\section*{How does choked air flow through a small vent hole scale, and when does it replace effusion?}

\textbf{Question.} I vent an evacuated chamber of volume 0.05 m$^3$ with room air through a hole of diameter 1 mm. Outside, the air is at $p_0=$ 100 kPa and $T_0=$ 293 K; inside, the pressure $p_2$ rises from zero. My notes say that for $p_2/p_0$ below $(2/(\gamma+1))^{\gamma/(\gamma-1)}$ the mass flow is
\begin{equation*}
\dot m=A p_0\sqrt{\frac{\gamma m}{kT_0}}\left(\frac{2}{\gamma+1}\right)^{\frac{\gamma+1}{2(\gamma-1)}},
\end{equation*}
that this exceeds free effusion by a factor 1.72 for $\gamma=7/5$, and that it amounts to 20 L/s per cm$^2$ for air. Which parameters really decide the flow? What happens at the two ends of each, where are the crossovers, and how long will my chamber take?

\subsection*{Answer}

Your hole passes 156 cm$^3$/s of air, measured at the outside pressure and temperature, until the chamber reaches 52.8 kPa. The flow then falls, and the pressures equalise after 407 s if the walls keep the chamber gas at $T_0$. Three numbers govern this: the pressure ratio, $\gamma$, and the hole radius in mean free paths.

\subsubsection*{Premises and dimensional analysis}

Air is modelled as an ideal gas of molecules of mean mass 29 amu with five quadratic degrees of freedom, so $\gamma=1+2/5=7/5$. Its viscosity $\mu$ is an assumed constant, 1.8 × 10⁻⁵ Pa\,s. In the inviscid formulas $A$ is the minimum cross-section of the stream, taken equal to the hole area $\pi a^2$ with $a=d/2$, and the velocity is uniform across it. The kinetic and creeping-flow formulas below refer to a circular hole in a wall of zero thickness.

Mass and temperature enter through the thermal speed $v_T=\sqrt{kT_0/m}=$ 290 m/s. The six dimensional quantities $\dot m,a,p_0,p_2,v_T,\mu$ contain three independent dimensions. They form three dimensionless groups, and $\gamma$ is a fourth:
\begin{equation}
\dot m=\frac{A p_0}{v_T}\,F(r,\gamma,K),\qquad r=\frac{p_2}{p_0},\qquad K=\frac a\ell,\qquad \ell=\frac{\mu\bar v}{p_0}.
\end{equation}
Here $\bar v=\sqrt{8/\pi}\,v_T$ is the mean molecular speed, and $\ell$ is the mean free path by the convention used throughout. The volume flow per area, referred to inlet conditions, is $\dot m/(A\rho_0)=v_TF$, because $\rho_0=p_0/v_T^2$. Wherever $F$ does not depend on $K$, the mass flow scales as $d^2p_0\sqrt{m/T_0}$, and the volume flow per area does not depend on $p_0$.

\subsubsection*{The two reference flows}

\emph{Effusion, $K\to0$.} A Maxwellian gas sends the number flux $n\bar v/4$ through a plane. Subtracting the return flux from a chamber at the same temperature gives
\begin{equation}
F_{\rm eff}=\frac{1-r}{\sqrt{2\pi}} .
\end{equation}

\emph{Inviscid flow, $K\to\infty$ at fixed $r<1$.} Let the gas start from rest and expand isentropically to a throat pressure $xp_0$. With $\rho=\rho_0x^{1/\gamma}$, the steady momentum equation gives
\begin{equation}
\frac{u^2}{2}=\int_{xp_0}^{p_0}\frac{dp}{\rho}=\frac{\gamma}{\gamma-1}v_T^2\left(1-x^{(\gamma-1)/\gamma}\right).
\end{equation}
The mass flux $\rho u$ then corresponds to
\begin{equation}
F(x)=\sqrt{\frac{2\gamma}{\gamma-1}\left(x^{2/\gamma}-x^{1+1/\gamma}\right)} .
\end{equation}
Setting the derivative of the bracket to zero gives $x^{(\gamma-1)/\gamma}=2/(\gamma+1)$, hence
\begin{equation}
r_*=\left(\frac2{\gamma+1}\right)^{\frac{\gamma}{\gamma-1}},\qquad
F_*=\sqrt\gamma\left(\frac2{\gamma+1}\right)^{\frac{\gamma+1}{2(\gamma-1)}} .
\end{equation}
At this point $u^2=\gamma p/\rho$, so the gas moves at the local speed of sound. For $r>r_*$ the subsonic jet leaves at the chamber pressure, and $x=r$. For $r\le r_*$ the throat is sonic. Pressure signals from the chamber cannot travel upstream through it, so $x$ stays at $r_*$ and $F$ at $F_*$.

This confirms the formula in your notes. Relative to effusion into vacuum the factor is
\begin{equation}
\frac{F_*}{F_{\rm eff}(0)}=\sqrt{2\pi\gamma}\left(\frac2{\gamma+1}\right)^{\frac{\gamma+1}{2(\gamma-1)}} .
\end{equation}
For $\gamma=7/5$ it equals 1.72. The choked volume flow per area is 198 m/s, or 19.8 L/s per cm$^2$ and effusion into vacuum is 11.6 L/s per cm$^2$. The figure in your notes therefore belongs to the choked flow.

\subsubsection*{Pressure ratio: plateau and square root}

Below $r_*$ the correction to the plateau is zero within this model. Just above $r_*$ the first derivative still vanishes. The second derivative of the bracket $g=x^{2/\gamma}-x^{1+1/\gamma}$ satisfies $r_*^2g''/g=-2(\gamma+1)/\gamma^2$ there, and $F\propto\sqrt g$, so
\begin{equation}
\frac{F}{F_*}=1-\frac{\gamma+1}{2\gamma^2}\left(\frac{r-r_*}{r_*}\right)^2+\dots
\end{equation}
The flow thus leaves the plateau quadratically.

At the other end put $\varepsilon=1-r\ll1$. Expanding the two powers to second order gives $F^2=2\varepsilon-3\varepsilon^2/\gamma+\dots$, and therefore
\begin{equation}
F=\sqrt{2\varepsilon}\left(1-\frac{3\varepsilon}{4\gamma}+\dots\right).
\end{equation}
The leading term is Bernoulli's law for constant density, $\dot m=A\sqrt{2\rho_0(p_0-p_2)}$. The correction is the effect of compressibility.

The extrapolated square root meets the plateau at $\varepsilon=F_*^2/2$. For $\gamma=7/5$ this is $r=$ 0.766, whereas choking itself sets in at $r_*=$ 0.528. The first number marks where the two asymptotes cross, the second where the flow ceases to depend on $r$.

The ratio to effusion depends on $r$ as well. For $\varepsilon\to0$ it becomes $\sqrt{2\varepsilon}\,\sqrt{2\pi}/\varepsilon=2\sqrt{\pi/\varepsilon}$, which grows without bound as long as the flow stays inviscid. The factor 1.72 belongs to expansion into vacuum.

The inviscid flow holds its plateau up to $r_*=$ 0.528 and then bends down towards the Bernoulli square root, while effusion falls linearly from the start and stays below it for all $r<1$. The curves show $F$ against $r$ at fixed $\gamma=7/5$, with the inviscid flow for $K\to\infty$ and effusion for $K\to0$. The square root crosses the extended plateau level $F_*$ at $r=$ 0.766, well to the right of the choking point.

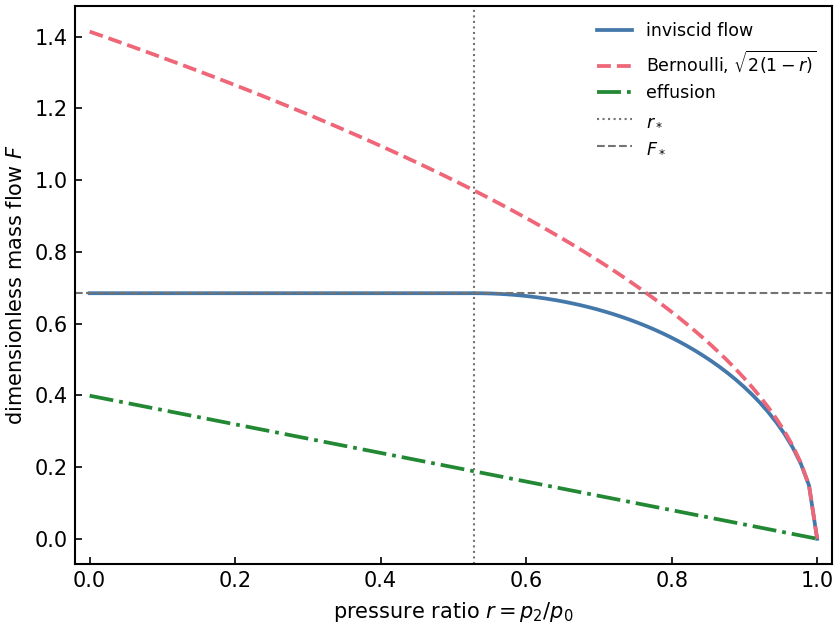

\subsubsection*{Heat-capacity ratio: from isothermal to incompressible}

Write $\gamma=1+\eta$ with small $\eta$. Then
\begin{equation}
\ln F_*=\frac12\ln(1+\eta)-\frac{2+\eta}{2\eta}\ln\left(1+\frac\eta2\right)=-\frac12+\frac{3\eta}{8}+\dots,
\end{equation}
so $F_*\to e^{-1/2}(1+3\eta/8)$. This is the isothermal limit, in which many internal degrees of freedom hold the temperature fixed during the expansion.

For $\gamma\to\infty$ the exponent is $1/2+1/(\gamma-1)$, which leads to
\begin{equation}
F_*=\sqrt2\left[1-\frac{\ln(\gamma/2)+1/2}{\gamma}+\dots\right].
\end{equation}
The limit $\sqrt2$ is Bernoulli's law with the full pressure $p_0$ as the drop. The small-$\eta$ line reaches $\sqrt2$ at $\gamma=$ 4.55. With $f\ge3$ quadratic degrees of freedom, $\gamma=1+2/f$ is at most $5/3$, so this crossover lies outside the range of such gases. Their values are:

\begin{center}
\begin{tabular}{lccc}
$f$ & $r_*$ & $F_*$ & ratio to effusion\\ \hline
3 & 0.487 & 0.726 & 1.82\\
5 & 0.528 & 0.685 & 1.72\\
$\infty$ & 0.607 & 0.607 & 1.52
\end{tabular}
\end{center}

\subsubsection*{Collisions: from effusion to creeping flow}

The effect of the first collisions can be derived for a small pressure drop, $\varepsilon\ll1$. Use the BGK model: at rate $\nu$ the velocity distribution relaxes to the Maxwellian with the local density, velocity and temperature. In this model $\mu=p/\nu$, so $\ell=\bar v/\nu$.

Consider a point upstream from which the hole subtends the solid angle $\Omega$. To zeroth order in $\nu$, molecules coming from the hole are fewer by the fraction $\varepsilon$. With $\mathbf w=\int_\Omega\hat{\mathbf n}\,d\Omega'$, where $\hat{\mathbf n}$ points towards the hole, the local density and velocity are
\begin{equation}
\frac{\delta n}{n}=-\frac{\varepsilon\Omega}{4\pi},\qquad \mathbf u=\frac{\varepsilon\bar v}{4\pi}\mathbf w .
\end{equation}
The missing molecules have the Maxwellian mean energy, so the temperature is unchanged to first order in $\varepsilon$. Collisions therefore add molecules heading for the hole at the rate per volume
\begin{equation}
\frac{\nu n\varepsilon}{(4\pi)^2}\left(\frac8\pi|\mathbf w|^2-\Omega^2\right).
\end{equation}
The first term is the drift towards the hole, the second the local depletion.

To integrate over the upstream half-space, write $\Omega$ and $\mathbf w$ as integrals over points $P$ and $Q$ of the hole, a distance $s$ apart. Let $z$ be the height of the field point above the wall, $r_P$ and $r_Q$ its distances from $P$ and $Q$, and $\alpha,\beta$ the angles of the triangle at $P$ and $Q$. Integrating first around the line $PQ$ gives
\begin{align}
\int\frac{z^2\,d^3x}{r_P^3r_Q^3}&=\frac{\pi}{2s}\iint\sin\alpha\sin\beta\,d\alpha\,d\beta=\frac{\pi}{s},\\
\int\frac{z^2\,\mathbf r_P\cdot\mathbf r_Q}{r_P^4r_Q^4}\,d^3x&=-\frac{\pi}{2s}\iint\sin\alpha\sin\beta\cos(\alpha+\beta)\,d\alpha\,d\beta=\frac{\pi}{s}\left(\frac{\pi}{4}\right)^2,
\end{align}
where $\alpha,\beta>0$ and $\alpha+\beta<\pi$. The first line belongs to $\Omega^2$, the second to $|\mathbf w|^2$.

The remaining integral of $1/s$ over both points follows by building the disc from rings. At the rim of a disc of radius $b$ the integral of $1/s$ over the disc is $4b$. Hence the double integral is $2\int_0^a4b\,2\pi b\,db=(2\pi/3)(2a)^3$.

The upstream side thus adds $\nu n\varepsilon a^3(\pi-2)/6$ molecules per unit time. Downstream the signs of $\delta n$ and of the relevant direction are both reversed, which reduces the return flow by the same amount. Dividing the sum by the effusive flow $n\varepsilon\bar v\pi a^2/4$ gives
\begin{equation}
\frac{F}{F_{\rm eff}}=1+\frac{4(\pi-2)}{3\pi}K+\dots\qquad(K\ll1,\ \varepsilon\ll1).
\end{equation}
The coefficient is 0.485. Collisions raise the flow, because the drift term outweighs the depletion.

For $K\gg1$ and a drop small enough for creeping flow, Sampson's law for incompressible flow without slip gives the volume flow $a^3(p_0-p_2)/(3\mu)$. In the present variables,
\begin{equation}
\frac{F}{F_{\rm eff}}=\frac{4}{3\pi}\,K .
\end{equation}
This leading term meets the effusive value 1 at $K=3\pi/4$. For your hole and the assumed viscosity, the corresponding inlet pressure is 39.2 Pa. At $p_0$ one has $K=$ 6006, more than a hundred times the crossover value, so the air enters your chamber as a continuum.

For expansion into vacuum the two ends differ in kind from this. Both $F_{\rm eff}(0)$ and $F_*$ are independent of $K$, so $\dot m$ is proportional to $p_0$ at either end and the two lines do not cross. The flow passes from one constant to the other, and dimensional analysis makes the passage a function of $K$ and $\gamma$.

\subsubsection*{Where viscosity takes over near equal pressures}

At large $K$ the square-root law cannot be followed down to $\varepsilon=0$. Equating it to the creeping flow, $\sqrt{2\varepsilon}=\frac{4}{3\pi}\,K\varepsilon/\sqrt{2\pi}$, yields
\begin{equation}
\varepsilon_v=\frac{9}{4}\,\frac{\pi^3}{K^2},\qquad p_0-p_2=\frac{2(6\pi\mu)^2}{\rho_0d^2} .
\end{equation}
Above this drop inertia limits the flow, and below it viscosity does. For your hole the crossover drop is 0.193 Pa. It scales as $d^{-2}$, so halving the diameter makes it four times larger.

\subsubsection*{Filling the chamber}

Two limits bracket the heat exchange with the walls. If the gas inside is held at $T_0$, then $dp_2/dt=v_T^2\dot m/V$. If the chamber is insulated, the inflowing enthalpy becomes internal energy, and the rate is larger by the factor $\gamma$. With $\chi=1$ or $\chi=\gamma$ respectively,
\begin{equation}
\frac{dr}{dt}=\frac{\chi}{\tau}F(r),\qquad \tau=\frac{V}{Av_T} .
\end{equation}
The choked stage lasts $\tau r_*/(\chi F_*)$. For the subsonic stage substitute $y=r^{(\gamma-1)/\gamma}$, which turns $\int dr/F$ into a multiple of $\int dy/\sqrt{1-y}$. The two stages take
\begin{equation}
t_{\rm ch}=\frac\tau\chi\sqrt{\frac{2}{\gamma(\gamma+1)}},\qquad
t_{\rm sub}=\frac\tau\chi\sqrt{\frac{2\gamma}{\gamma+1}} .
\end{equation}
Their sum is
\begin{equation}
t_{\rm tot}=\frac\tau\chi\sqrt{\frac{2(\gamma+1)}{\gamma}} .
\end{equation}
The choked stage takes the fraction $1/(\gamma+1)$ of the total, which is 0.417 for air. The time scales as $V/d^2$ and does not depend on $p_0$.

For your chamber $\tau=$ 220 s. With the gas held at $T_0$, choking ends after 169 s and the pressures meet after 407 s. With insulated walls the total is 291 s. In that case the gas ends at $\gamma T_0=$ 410 K, since the same final pressure is reached with $1/\gamma$ of the mass.

The last stretch, below the viscous crossover, is exponential instead. For gas held at $T_0$, Sampson's law makes the remaining difference decay with the time constant $(3\mu)V/(p_0a^3)=$ 0.216 s. This is less than a hundredth of the filling time.

Effusion would fill the chamber differently from start to finish. With $\chi=1$ it gives $r=1-\exp[-t/(\sqrt{2\pi}\,\tau)]$. The initial rate is lower than the choked one by the factor 1.72, and the approach to equal pressure is exponential throughout. That law needs $K\ll1$ at the inlet, which for your hole means an outside pressure far below 39.2 Pa.